**Trapped gas in a blind annular liner trench**

Dear colleague,

Your polyimide precursor seals the mouth of a blind annular trench of gap $w$ and depth $H$, and the chamber stays at pressure $p_0$. I treat the precursor as a model liquid with surface tension $\gamma$ and the same contact angle $\theta<90^\circ$ on both vertical walls. Let $s$ be the filled fraction of the depth.

The premises are:

- The trapped gas is ideal and isothermal. It starts at $p_0$ in the full trench volume and neither dissolves nor escapes.
- The liquid above the mouth has a flat free surface and keeps the mouth covered.
- Gravity, inertia, solvent vapour and the volume of the curved meniscus are neglected.

**Wrong attempt: wetting alone decides**

*This argument is wrong, and so is its answer.*

With wall radii $a$ and $b=a+w$, the wetted perimeter is $2\pi(a+b)$ and the cross-section is $\pi(b^2-a^2)$. The capillary pressure drawing liquid inward is therefore

$$P_c=\gamma\cos\theta\,\frac{2\pi(a+b)}{\pi(b^2-a^2)}=\frac{2\gamma\cos\theta}{w}.$$

The net inward pressure is $\Delta p=p_0+P_c-p_g$, where $p_g$ is the gas pressure. The gas started at chamber pressure, so

$$p_g=p_0\quad\text{for every } s. \tag{W}$$

Then $\Delta p=P_c>0$ at every depth, and the liquid reaches the floor: $s=1$.

**The symptom**

At $s=1$ the trapped gas has no volume left, yet none of it has dissolved or escaped. A fixed amount of gas at finite pressure and temperature cannot occupy zero volume.

**The faulty line**

Line (W) is at fault. It would hold if the floor were vented to the chamber. Here the floor is closed, and the advancing liquid compresses the gas.

**The mended derivation**

The gas volume shrinks in proportion to $1-s$, so Boyle's law gives

$$p_g(s)=\frac{p_0}{1-s},\qquad \Delta p(s)=p_0+P_c-\frac{p_0}{1-s}.$$

At $s=0$ the net pressure is $P_c>0$. It falls steadily as $s$ grows, because

$$\frac{d\Delta p}{ds}=-\frac{p_0}{(1-s)^2}<0.$$

The front advances while $\Delta p>0$ and comes to rest where $\Delta p=0$:

$$\boxed{s_*=\frac{P_c}{p_0+P_c}},\qquad P_c=\frac{2\gamma\cos\theta}{w}.$$

Beyond $s_*$ the net pressure is negative and pushes the liquid back, so the rest position is stable. For $p_0>0$, $s_*$ is less than 1.

**The size of the error**

Take your gap of 3 µm and chamber pressure of 10 kPa. For the model liquid I assume $\gamma=$ 0.035 N/m and $\theta=$ 30°, and for the trench an assumed depth of 50 µm.

The rest condition $\Delta p=0$ of the mended derivation is illustrated by plotting the net inward pressure against the filled fraction, with $w=$ 3 µm, $p_0=$ 10 kPa, $\gamma=$ 0.035 N/m and $\theta=$ 30° held fixed. The mended curve starts at the same $P_c$ as the wrong one but falls through zero at $s_*=$ 0.669, where the front stops. With line (W) the pressure stays at $P_c$ and never reaches zero.

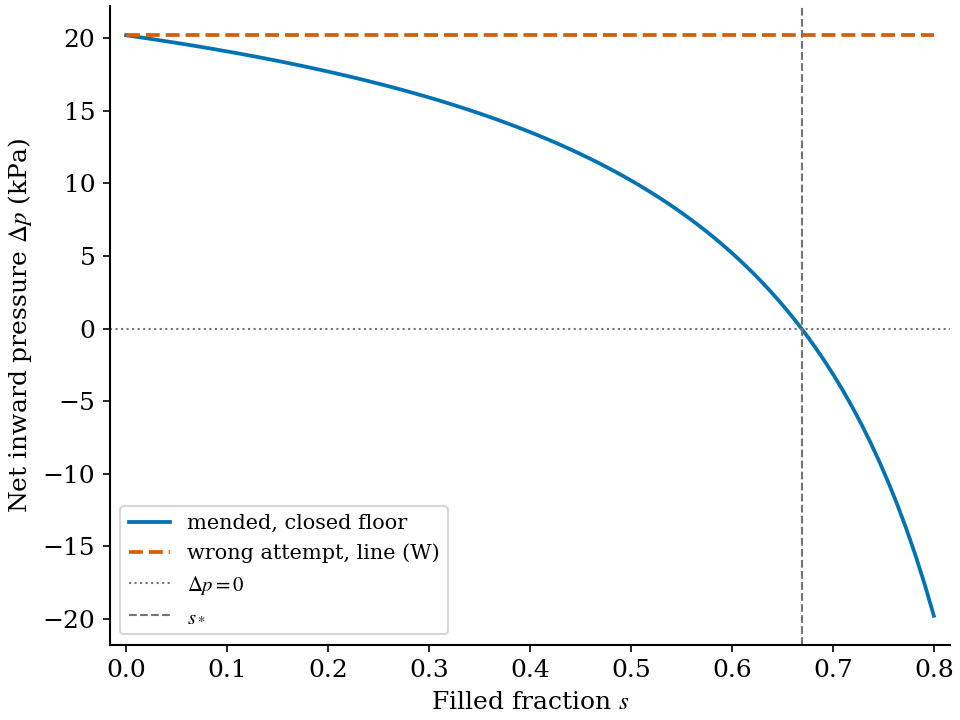

| Quantity | Value |
|---|---|
| Capillary pressure $P_c$ | 20.2 kPa |
| Filled fraction $s_*$ | 0.669 |
| Filled depth, mended | 33.4 µm |
| Filled depth, wrong attempt | 50 µm |
| Gas-filled height missed | 16.6 µm |

Relative to the mended depth, the wrong attempt overstates the filling by

$$\frac{1-s_*}{s_*}=\frac{p_0}{P_c},$$

which is 49.5 % here. This percentage does not depend on the assumed trench depth, but it does depend on the assumed surface tension and contact angle.